Radial depletion and total delivery of a centre-fed showerhead plenum

1. Result and conventions

Oxygen atoms from a remote source enter a flat circular plenum on its axis, spread outward with the carrier gas and leave through holes in the lower face towards the wafer. The plenum has radius R, height H and volume V = πR²H. The volume flow Q is counted at the temperature and pressure of the plenum. The gas leaves evenly over the lower face, so the outflow per unit area is w = Q/(πR²).

Let n(r) be the atom density at radius r, n₀ the density at the feed, and k the loss rate per atom, in 1/s. Three abbreviations are used throughout:

x = r²/R², τ = V/Q, m = kτ = kV/Q.

Here x is the fraction of the face area that lies inside radius r, and τ is the time in which the feed supplies one plenum volume. The delivered fraction φ is the number of atoms entering the holes per unit time, divided by the number supplied by the feed per unit time. The result is

n(r) = n₀(1 − r²/R²)^m, (1)

φ = 1/(1 + m). (2)

The premises are these.

(a) The gas flow is steady, with uniform temperature and pressure. The atoms are so dilute that their loss leaves Q unchanged.
(b) The holes are treated as a continuous outlet with the same w at every point of the lower face.
(c) At each radius the atom density is the same over the whole height.
(d) The loss is of first order, and k is the same at every radius.
(e) Atoms move radially with the gas, without radial diffusion.
(f) Atoms enter the holes with the gas, at the local density n, and none is lost inside a hole.

The feed is idealised as a line source on the axis, spread evenly over the height.

2. First derivation: balance over a ring

The gas that crosses the cylinder of radius r is the feed minus what has already left inside that radius:

G(r) = Q − πr²w = Q(1 − x).

By premises (c) and (e), this gas carries Q(1 − x)n atoms per unit time through the cylinder.

Consider the ring between x and x + dx. Its face area is πR²dx and its volume is V dx. Gas leaves it through the holes at the rate Q dx, taking Qn dx atoms per unit time. Loss removes a further kVn dx atoms per unit time. In the steady state these two terms equal the decrease of the radial atom flow:

d[Q(1 − x)n]/dx = −Qn − kVn. (3)

The product rule turns the left side into Q(1 − x)dn/dx − Qn. The term −Qn appears on both sides and cancels. Outflow through the holes therefore does not by itself change the density: it removes gas and atoms in the same proportion. Division by Q leaves

(1 − x)dn/dx = −mn. (4)

The variables separate:

dn/n = −m dx/(1 − x).

Integration from the feed, where x = 0 and n = n₀, gives

ln(n/n₀) = m ln(1 − x),

which is equation (1). For m > 0 the density falls to zero at the rim. For m = 0 it is uniform.

The total follows by adding up the atoms that enter the holes. The ring between x and x + dx delivers Qn dx, and the feed supplies Qn₀, so

φ = ∫₀¹ (1 − x)^m dx = 1/(1 + m).

The lost fraction is found separately from the volume term:

(kV/Q) ∫₀¹ (1 − x)^m dx = m/(1 + m).

The two fractions add to 1, so every atom supplied is accounted for.

3. Second derivation: competing rates and gas age

This route uses neither the radial velocity nor a differential equation for the density. It follows atoms from the moment they enter.

The total comes first. A column of the plenum above a face element dA contains nH dA atoms and delivers wn dA atoms per unit time. The exit rate per atom is the quotient,

w/H = Q/(πR²H) = 1/τ.

It has the same value at every radius. An atom in the plenum thus faces two competing events, exit at rate 1/τ and loss at rate k, wherever it is. The probability that it is still present and free at age t is

P(t) = exp[−(k + 1/τ)t].

The probability of leaving through a hole between ages t and t + dt is P(t)dt/τ. The delivered fraction is the sum over all ages:

φ = (1/τ) ∫₀^∞ exp[−(k + 1/τ)t] dt = (1/τ)/(k + 1/τ) = 1/(1 + m).

This is equation (2), obtained without the density profile.

The profile needs a relation between age and radius. Gas has the same exit rate 1/τ as the atoms but suffers no loss. Of the gas volume Q dt supplied during a short interval dt, the part Q exp(−t/τ)dt is still in the plenum at age t. The total volume of gas younger than t is therefore

Q ∫₀ᵗ exp(−s/τ) ds = V[1 − exp(−t/τ)].

Without radial mixing, new gas pushes older gas outward, and age increases with radius. The gas younger than t fills the inner part of the plenum up to a radius r, and the volume of that part is Vx. Equating the two volumes gives

1 − x = exp(−t/τ), or t = −τ ln(1 − x). (5)

The atoms supplied during the same interval dt number Qn₀dt, and Qn₀ exp[−(k + 1/τ)t]dt of them remain at age t. They occupy the gas volume Q exp(−t/τ)dt. The density is the ratio of the two:

n = n₀ exp(−kt).

With equation (5) and kτ = m this becomes

n = n₀[exp(−t/τ)]^m = n₀(1 − x)^m,

which is equation (1).

The velocity field offers a check on equation (5). The gas flow G(r) passes through the cylinder area 2πrH, so the radial velocity is u = Q(1 − x)/(2πrH). The travel time from the axis is

∫ dr/u = τ ∫₀ˣ dx′/(1 − x′) = −τ ln(1 − x),

in agreement with the volume count.

4. What each route assumes

Both routes use premises (a) to (d) and (f) for the total, and both use premise (e) for the profile. They differ in what they need beyond that, and in how far they can be extended.

The ring balance assumes a steady atom density. It obtains the total from the profile, so premise (e) enters its derivation of equation (2). In return, it can dispense with a uniform loss rate. If k depends on radius, the local value m(x) = k(x)τ replaces m in equation (4), and the solution is

n = n₀ exp[−∫₀ˣ m(x′)dx′/(1 − x′)].

As an example, let m(x) = 2m(1 − x), which has the area average m but places more of the loss near the axis. The integral in the exponent is then 2mx, so n = n₀ exp(−2mx), and

φ = ∫₀¹ exp(−2mx) dx = [1 − exp(−2m)]/(2m).

This is smaller than 1/(1 + m) for every m > 0. Cross-multiplication reduces the inequality to tanh m < m, which holds for all positive m. An area average of k therefore cannot in general replace k in equation (2).

The competing-rate route assumes for the total that exit and loss rates are the same at all positions. The path of an atom between entry and exit then has no influence on φ. Nor does the atom supply have to be steady: in a steady gas flow, a short pulse of atoms delivers the same expected fraction 1/(1 + m). For the profile, the route assumes in addition that age increases with radius, which is where premise (e) enters, and that the atom supply is steady.

Premise (f) can be relaxed in a simple way. Suppose that each atom entering a hole has the same probability s of emerging from it, and that the loss in the hole does not alter the density in the plenum. The fraction that reaches the chamber is then s/(1 + m).

5. Radial diffusion changes the profile and keeps the total

Let radial diffusion with a constant coefficient D now act together with the flow. Let the rim wall be inert, so that no atoms pass through it. The net supply from the feed, by flow and diffusion together, is F, and n₀ is defined as F/Q.

If the plenum contains N atoms, the holes remove N/τ per unit time and loss removes kN. Diffusion moves atoms within the plenum without changing their number. In the steady state F = (k + 1/τ)N, so

φ = (N/τ)/F = 1/(1 + m).

Equation (2) thus holds for any D under these boundary conditions. If the rim wall removes L atoms per unit time, the balance becomes F − L = (k + 1/τ)N, and φ = (1 − L/F)/(1 + m).

The profile does change. The diffusive flow through the cylinder at r is −2πrHD dn/dr. With dn/dr = (2r/R²)dn/dx it equals −4πHDx dn/dx. Define δ = 4πHD/Q. The radial atom flow divided by Q is then

J = (1 − x)n − δx dn/dx,

and the ring balance is dJ/dx = −(1 + m)n. Carrying out the derivative gives

δx n″ + (δ − 1 + x)n′ − mn = 0, (6)

where primes on n denote derivatives with respect to x. The feed requires J = n₀ at x = 0, and the inert rim requires n′ = 0 at x = 1.

The substitution s = −x/δ turns equation (6) into Kummer's equation. Let M(a; b; s) be Kummer's function, equal to 1 at s = 0. When 1/δ is not an integer, two independent solutions are

y₁ = M(−m; 1 − 1/δ; −x/δ),
y₂ = x^(1/δ) M(1/δ − m; 1 + 1/δ; −x/δ).

For both, x times the derivative vanishes at x = 0, so the feed condition reduces to n = n₀ there. Since y₁ = 1 and y₂ = 0 at x = 0, the density is n = n₀(y₁ + Cy₂). The rim condition fixes C = −y₁′(1)/y₂′(1).

For an assumed δ of 0.4 and the value of m calculated in section 6, the rim density is 0.457 n₀ instead of zero. The integral of n/n₀ over x, evaluated numerically from this solution, is 0.628. The value of 1/(1 + m) is 0.628. Diffusion has redistributed the atoms and left the delivered total as it was.

A perfectly stirred plenum has the same total. Its density is uniform, and the balance Qn₀ = Qn + kVn gives n/n₀ = 1/(1 + m). A measured total can therefore yield m under these premises, but cannot distinguish the profile of equation (1) from a flat one.

Equal totals from different profiles appear as equal areas when n/n₀ is plotted against x, here for flow alone, for flow with diffusion at δ = 0.4, and for perfect stirring, all at m = 0.592. Diffusion lowers the density near the feed and raises it near the rim, while the area under each of the three curves remains φ = 0.628.

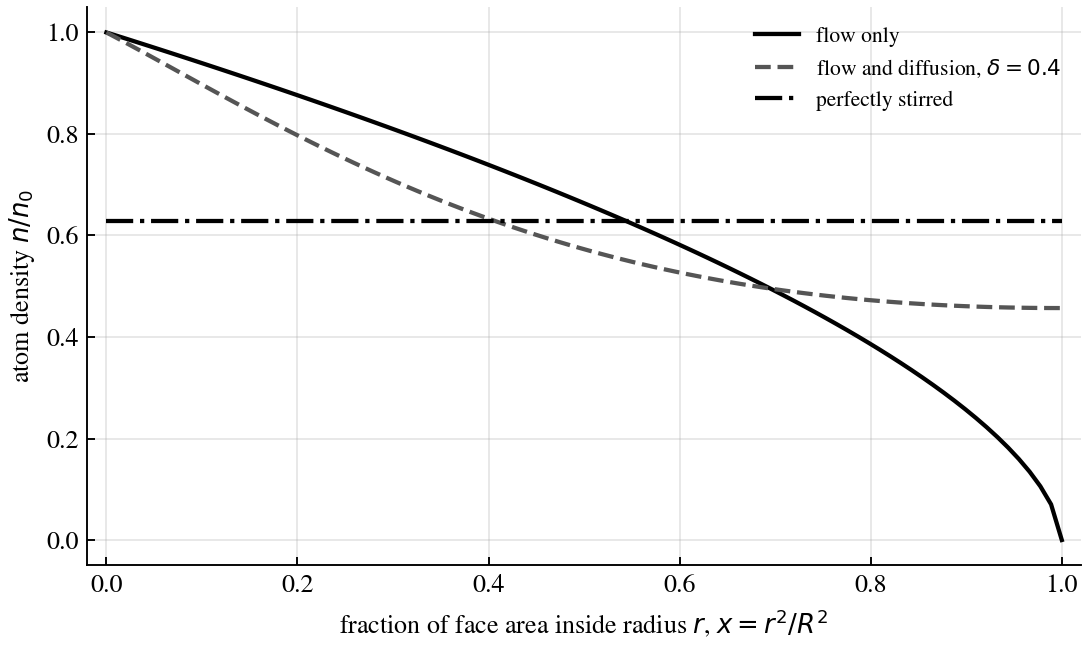

6. Oxygen atoms in a lined circular plenum

For loss on the lining, k follows from the collision rate with the two faces. In a gas with a Maxwell velocity distribution, atoms strike unit wall area at the rate nv̄/4, where v̄ = √(8k_BT/(πM_O)) is the mean speed and M_O the mass of an oxygen atom. Let γ be the probability that an impact removes the atom. The loss is taken to act on the full area πR² of both faces, without deduction for the holes. Then

kV = 2πR² · γv̄/4, or k = γv̄/(2H).

Within premises (a) to (f) the cylindrical rim adds nothing, because the radial atom flow Q(1 − x)n vanishes there.

Inserting k into m gives

m = γv̄πR²/(2Q). (7)

The height has cancelled. A taller plenum holds the gas longer, but its atoms strike the faces less often in the same proportion.

The following numbers belong to a model plenum with a quartz lining. Its radius is 160 mm and its height 10 mm. The gas is at 400 K and 150 Pa. The feed is 100 cm³/s, counted at 273.15 K and 101325 Pa. The loss probability γ = 0.002 is assumed, and the oxygen mass is taken as 16 amu. The results for delivery and depletion are therefore those of the model.

The ideal-gas law converts the feed to plenum conditions:

Q = Q_s(p₀/p)(T/T₀) = 0.0989 m³/s,

where Q_s is the feed at the reference temperature T₀ and pressure p₀. The remaining steps are:

V = πR²H = 804 cm³
τ = V/Q = 8.13 ms
v̄ = 728 m/s
k = γv̄/(2H) = 72.8 1/s
m = kτ = 0.592
φ = 1/(1 + m) = 0.628

The profile is listed below with the gas age from equation (5). The last entry is the share of all delivered atoms that leaves inside radius r. It is the integral of (1 − x′)^m from 0 to x, divided by φ, which equals 1 − (1 − x)^(1+m).

r/R = 0: n/n₀ = 1; t/τ = 0; share = 0
r/R = 1/4: n/n₀ = 0.963; t/τ = 0.0645; share = 0.0976
r/R = 1/2: n/n₀ = 0.844; t/τ = 0.288; share = 0.367
r/R = 3/4: n/n₀ = 0.613; t/τ = 0.827; share = 0.732
r/R → 1: n/n₀ → 0; t/τ → ∞; share → 1

The age diverges at the rim because the radial velocity vanishes there.

Above the edge of a wafer of radius 150 mm, the density in the plenum is 0.287 n₀ and the gas age is 17.2 ms. The holes inside that radius deliver a share 0.965 of all delivered atoms.

The area-averaged density is n₀/(1 + m). The local density equals this average where (1 − x)^m = 1/(1 + m), that is, at

r = R√[1 − (1 + m)^(−1/m)] = 118 mm.

Inside this radius the holes deliver more than the average per unit area, and outside it they deliver less.

7. Flow needed for a prescribed uniformity

The total and the uniformity depend on the same number m, but they set different demands. Let the density above the wafer edge be required to be at least a fraction f of n₀, and let x_w be the value of x at that edge. Equation (1) gives (1 − x_w)^m ≥ f. Both logarithms are negative, so the condition is

m ≤ ln f / ln(1 − x_w). (8)

For f = 0.9 the limit in the model plenum is m = 0.0499. At fixed temperature, pressure and γ, equation (7) makes m inversely proportional to Q. The flow must therefore rise by a factor of 11.9, to 1190 cm³/s at the reference conditions. The delivered fraction is then 0.952.

The same relations give the effect of pressure. At fixed reference feed, Q is proportional to T/p, while v̄ is proportional to √T. Equation (7) then gives m ∝ γp/√T. With γ and T held fixed, halving the pressure halves m, which raises the delivered fraction and flattens the profile.

The plenum radius enters through m ∝ R² at fixed γ, T and Q. Enlarging the plenum moves the zero of density away from the wafer edge, but also increases m. With r_w the wafer radius and B a positive constant, the edge density obeys

ln(n/n₀) = BR² ln(1 − r_w²/R²).

Expanding the logarithm for R > r_w gives

ln(n/n₀) = −B(r_w² + r_w⁴/(2R²) + r_w⁶/(3R⁴) + …).

Every term after the first shrinks in magnitude as R grows, so the edge density rises with R towards the limit n₀ exp(−Br_w²). The delivered fraction 1/(1 + BR²) falls at the same time. A larger plenum therefore buys edge density at the cost of total delivery, whereas a larger flow at fixed temperature, pressure and γ raises both the ratio n/n₀ at the wafer edge and the delivered fraction.